# Appendix: Growth-rate-dependent segregation at a moving oxide interface

**Conventions.** A planar oxide grows on silicon. Its thickness is $w$ and its growth rate is $v=dw/dt>0$. Growing unit thickness of oxide consumes a thickness $a<1$ of silicon, so the interface advances into the silicon at the speed $u=av$. The coordinate $x\ge 0$ is the distance from the interface into the silicon. $C_{\rm Si}$ and $C_{\rm ox}$ are the dopant concentrations directly at the interface, on the silicon side and on the oxide side. The equilibrium segregation coefficient is $m=C_{\rm Si}/C_{\rm ox}$ at equilibrium, and the effective coefficient $m_{\rm eff}$ is the same ratio during growth.

**Premises.** The dopant is dilute, does not diffuse in the oxide, and is neither stored at the interface nor lost to the gas. Its diffusivity $D$ in silicon is constant.

## Problem 1. The balance at the interface

Relate $C_{\rm ox}$, $C_{\rm Si}$ and the diffusion flux in the silicon.

**Solution.** Take the frame of the interface. Silicon approaches it at the speed $av$ and carries the dopant flux $avC_{\rm Si}$. Diffusion adds the flux toward the interface

$$J=D\left.\frac{\partial C}{\partial x}\right|_{x=0},$$

which is positive when the concentration rises into the silicon. On the other side, oxide recedes from the interface at the speed $v$. Since the dopant does not diffuse there, the flux carried away is $vC_{\rm ox}$. Without storage at the interface the fluxes are equal:

$$vC_{\rm ox}=avC_{\rm Si}+J. \tag{A1}$$

If $J=0$, the dopant of a silicon layer of thickness $a$ is spread over an oxide layer of unit thickness. Then $C_{\rm ox}=aC_{\rm Si}$, and the ratio $C_{\rm Si}/C_{\rm ox}$ is $1/a$. This is the value without redistribution. It differs from 1 because the oxide takes up more volume than the silicon it replaces.

## Problem 2. The effective coefficient

Besides being incorporated with the consumed silicon, dopant crosses the interface by a kinetic exchange with the net flux $r(C_{\rm Si}-mC_{\rm ox})$ toward the oxide. The transfer velocity $r>0$ is constant. Find $m_{\rm eff}$.

**Solution.** The exchange flux vanishes at $C_{\rm Si}=mC_{\rm ox}$, as equilibrium demands. It is the part of the crossing flux that exceeds the incorporation $avC_{\rm Si}$, so by (A1) it equals $J$:

$$vC_{\rm ox}=avC_{\rm Si}+r\,(C_{\rm Si}-mC_{\rm ox}).$$

Collecting the terms in each concentration gives

$$(v+rm)\,C_{\rm ox}=(av+r)\,C_{\rm Si},$$

and therefore

$$\boxed{m_{\rm eff}=\frac{C_{\rm Si}}{C_{\rm ox}}=\frac{v+rm}{av+r}} \tag{A2}$$

Neither $D$ nor the depth profile enters. The profile fixes the size of the two concentrations, while the interface fixes their ratio.

## Problem 3. Limits, crossover and a straight line

(a) Find the limits of slow and fast growth and the direction of the change between them. (b) Find the growth rate at which $m_{\rm eff}$ lies halfway between the limits. (c) Rearrange (A2) so that $m$ and $r$ follow from a straight line in $v$.

**Solution.** (a) For $v\to0$ the terms with $r$ remain and $m_{\rm eff}\to m$. For $v\to\infty$ the terms with $v$ dominate and $m_{\rm eff}\to 1/a$. The derivative is

$$\frac{dm_{\rm eff}}{dv}=\frac{(av+r)-a(v+rm)}{(av+r)^2}=\frac{r(1-am)}{(av+r)^2}.$$

For $am<1$ the coefficient rises steadily from $m$ to $1/a$. For $am>1$ it falls steadily from $m$ to $1/a$.

At fixed $C_{\rm Si}$ the exchange flux does not vanish in the fast limit. It tends to $rC_{\rm Si}(1-am)$, while the incorporated flux $avC_{\rm Si}$ grows without bound. The share of exchange in the total therefore tends to zero.

(b) Equation (A2) is a weighted mean of the two limits:

$$m_{\rm eff}=\frac{r}{r+av}\,m+\frac{av}{r+av}\,\frac1a. \tag{A3}$$

The weights are equal at $av=r$. The crossover occurs when the interface advances into the silicon at the transfer velocity.

(c) Subtracting (A2) from $1/a$ gives

$$\frac1a-m_{\rm eff}=\frac{r(1-am)}{a(r+av)}.$$

For $am\neq1$ the reciprocal is linear in the growth rate:

$$Y\equiv\frac{1}{1/a-m_{\rm eff}}=\frac{a}{1-am}\left(1+\frac{av}{r}\right). \tag{A4}$$

With the intercept $Y_0$ and the slope $Y'$, the parameters are $m=1/a-1/Y_0$ and $r=aY_0/Y'$.

## Problem 4. The steady profile in the silicon

The silicon is deep and was uniformly doped to $C_B$. The growth rate is constant and $am<1$. Find the steady profile in the frame of the interface, the surface concentration, and the dopant missing from the remaining silicon per unit area.

**Solution.** In this frame the silicon drifts toward $x=0$ at the speed $u=av$, so

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}+u\frac{\partial C}{\partial x}. \tag{A5}$$

In the steady state the total flux toward the interface, $D\,dC/dx+uC$, does not depend on $x$. Far from the interface it equals $uC_B$. At the interface it equals $vC_{\rm ox}$. Hence

$$C_{\rm ox}=aC_B,\qquad C_{\rm Si}=a\,m_{\rm eff}\,C_B. \tag{A6}$$

The steady concentration in the oxide is independent of the growth rate. The rate dependence of $m_{\rm eff}$ appears entirely on the silicon side. The solution of (A5) with these values is

$$C(x)=C_B\left[1-(1-am_{\rm eff})\,e^{-ux/D}\right].$$

From (A4), $1-am_{\rm eff}=r(1-am)/(r+av)$, which is positive. The silicon is thus depleted at every finite growth rate, even where $m_{\rm eff}>1$. The boundary between depletion and accumulation is $m_{\rm eff}=1/a$.

Integrating $C_B-C(x)$ over the silicon gives the missing dopant

$$Q=C_B\,(1-am_{\rm eff})\,\frac{D}{av}=C_B\,\frac{D\,r\,(1-am)}{av\,(r+av)}. \tag{A7}$$

It falls as $1/v$ for $av\ll r$ and as $1/v^2$ for $av\gg r$. The extra power of $v$ comes from the change in $m_{\rm eff}$.

## Problem 5. The approach to the steady state

Growth starts at $t=0$ on uniformly doped silicon, again with constant $v$ and $am<1$. Find the surface concentration as a function of time, and check the dopant balance.

**Solution.** Use the scaled quantities

$$c=\frac{C}{C_B},\qquad y=\frac{ux}{D},\qquad \tau=\frac{u^2t}{D},\qquad \kappa=\frac{1}{am_{\rm eff}}>1.$$

With $C_{\rm ox}=C_{\rm Si}/m_{\rm eff}$ in (A1), the problem becomes

$$\frac{\partial c}{\partial\tau}=\frac{\partial^2c}{\partial y^2}+\frac{\partial c}{\partial y},\qquad \left.\frac{\partial c}{\partial y}\right|_{0}=(\kappa-1)\,c(0,\tau),\qquad c(y,0)=1.$$

Let $U(y,p)$ be the Laplace transform of $c$ with respect to $\tau$. It obeys $U''+U'-pU+1=0$. The solution that stays bounded at large $y$ is

$$U=\frac1p+A\,e^{-\lambda y},\qquad \lambda=\tfrac12+q,\qquad q=\sqrt{p+\tfrac14}.$$

The boundary condition $-\lambda A=(\kappa-1)(1/p+A)$ gives

$$A=-\frac{\kappa-1}{p(\lambda+\kappa-1)}.$$

Since $p=\lambda(\lambda-1)$, the transform at the surface is

$$U(0,p)=\frac{1}{(\lambda-1)(\lambda+\kappa-1)}=\frac1\kappa\left[\frac{1}{q-\frac12}-\frac{1}{q+\kappa-\frac12}\right].$$

The function $1/(\sqrt p+b)$ is the transform of $1/\sqrt{\pi\tau}-b\,e^{b^2\tau}\,{\rm erfc}(b\sqrt\tau)$. Replacing $p$ by $p+\frac14$ multiplies the function of time by $e^{-\tau/4}$. The terms in $1/\sqrt{\pi\tau}$ cancel, and

$$\frac{C_{\rm Si}(t)}{C_B}=\frac1\kappa\left[\tfrac12\,{\rm erfc}\!\left(-\tfrac{\sqrt\tau}{2}\right)+\left(\kappa-\tfrac12\right)e^{\kappa(\kappa-1)\tau}\,{\rm erfc}\!\left(\left(\kappa-\tfrac12\right)\sqrt\tau\right)\right]. \tag{A8}$$

At $\tau=0$ this is 1. For $\tau\to\infty$ it tends to $1/\kappa=am_{\rm eff}$, in agreement with (A6).

For the balance, compare the dopant in the oxide with the amount $C_But$ that the consumed silicon held originally. Because $v/m_{\rm eff}=u\kappa$, the excess in the oxide at long times is

$$\frac{C_BD}{u}\int_0^\infty\left[\kappa\,c(0,\tau)-1\right]d\tau
=\frac{C_BD}{u}\lim_{p\to0}\left[\kappa U(0,p)-\frac1p\right].$$

The bracket on the right equals $(\kappa-1)/[\lambda(\lambda+\kappa-1)]$. As $p\to0$, $\lambda\to1$ and the bracket tends to $1-1/\kappa$. The excess is therefore $C_B(1-am_{\rm eff})D/u$, which is the missing dopant $Q$ of (A7).

## Problem 6. Boron in high-pressure steam oxidation

A model wafer, uniformly doped with boron to 10¹⁷ cm⁻³, is oxidized in steam at 800 °C until the oxide is 100 nm thick. The steam pressure is $P$ times 1 atm. The model takes the growth rate as constant in time and proportional to pressure, $v=Pv_1$. Its assumed parameters at this temperature are

- $a=$ 0.44 and $m=$ 0.3,
- $r=$ 0.05 nm/s,
- $v_1=$ 0.008 nm/s,
- $D=$ 0.2 nm²/s.

The parameters $a$, $m$, $r$ and $D$ are taken as independent of pressure.

(a) Find $m_{\rm eff}$ and the boron concentration at the silicon surface for $P=$ 1, 10 and 25. (b) Find the pressure at which the steady surface concentration is 0.7 of the bulk value.

**Solution.** (a) The run lasts $t=w/v$, so the scaled time at its end is $\tau=a^2vw/D$. Equation (A2) gives $m_{\rm eff}$, (A6) the steady surface ratio $am_{\rm eff}$, and (A8) the ratio at the end of the run.

| $P$ | $v$ (nm/s) | $t$ (s) | $m_{\rm eff}$ | $am_{\rm eff}$ | $\tau$ | $C_{\rm Si}/C_B$ at end |
|---|---|---|---|---|---|---|
| 1 | 0.00800 | 12500 | 0.430 | 0.189 | 0.774 | 0.236 |
| 10 | 0.0800 | 1250 | 1.12 | 0.491 | 7.74 | 0.493 |
| 25 | 0.200 | 500 | 1.56 | 0.686 | 19.4 | 0.686 |

The limits of $m_{\rm eff}$ in this model are $m=$ 0.3 and $1/a=$ 2.27. The halfway condition $av=r$ is met at $P=r/(av_1)=$ 14.2, between the second and the third pressure.

At the two higher pressures the surface ends within 1 % of its steady value. At the lowest pressure it ends at 1.25 times the steady value, because the run is too short in units of $D/u^2$.

The steady amount of missing boron from (A7) is 2.89 × 10¹⁰ cm⁻² at $P=$ 10 and 7.15 × 10⁹ cm⁻² at $P=$ 25. Raising the pressure between these two values lowers it by a factor of 4.05, while the growth rate rises by a factor of 2.50. With a fixed coefficient $m$ in place of $m_{\rm eff}$, the two factors would be equal.

(b) Let $f$ be the required steady ratio $C_{\rm Si}/C_B$. Setting $am_{\rm eff}=f$ in (A2) gives $a(v+rm)=f(av+r)$, and so

$$P=\frac{v}{v_1}=\frac{r\,(f-am)}{a\,v_1\,(1-f)},\qquad am<f<1. \tag{A9}$$

For $f=$ 0.7 the pressure is 26.9 atm. The growth rate is then 0.215 nm/s, the effective coefficient is $f/a=$ 1.59, and the oxide reaches its thickness in 465 s. Equation (A8) gives a surface ratio of 0.700 at the end of this run, within 1 % of the required value.

If the interface stayed at equilibrium, the steady ratio would be $am=$ 0.132 at every pressure, and the required value could not be reached in the steady state. In this model the higher surface concentration comes from the finite transfer velocity: at the required pressure the interface advances 1.89 times as fast as boron is exchanged across it, and by (A3) the no-redistribution value $1/a$ carries a weight of 0.654 in $m_{\rm eff}$.

With finite exchange the steady surface ratio rises with pressure and crosses the required value, whereas with the interface at equilibrium it stays at $am$. The figure shows both steady ratios against $P$, together with the ratio from (A8) at the end of the run, for $w=$ 100 nm, $a=$ 0.44, $m=$ 0.3, $r=$ 0.05 nm/s, $v_1=$ 0.008 nm/s and $D=$ 0.2 nm²/s. The end-of-run curve lies visibly above the steady one only at the lowest pressures and merges with it as the pressure rises.

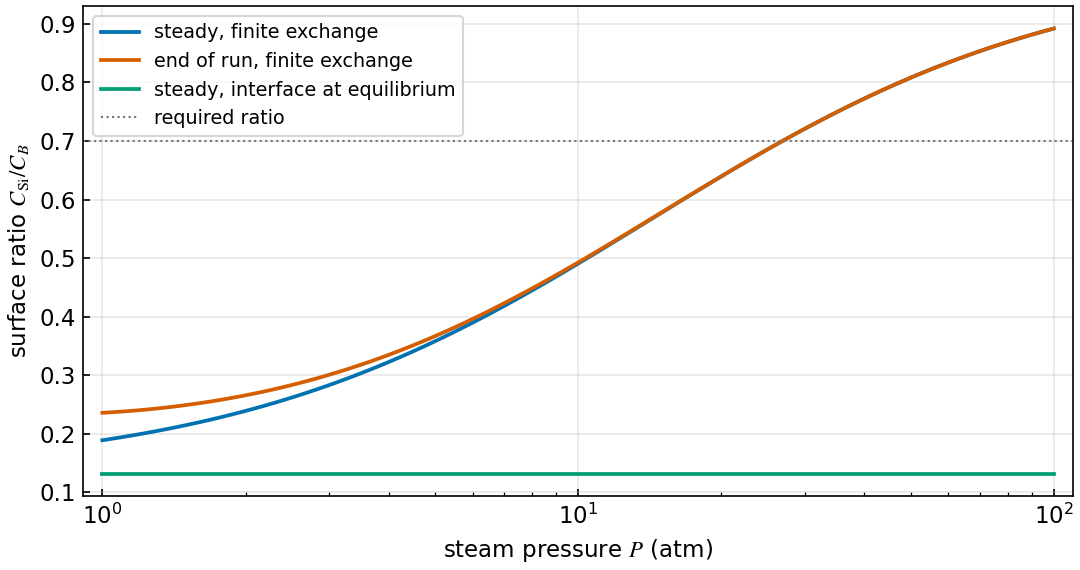

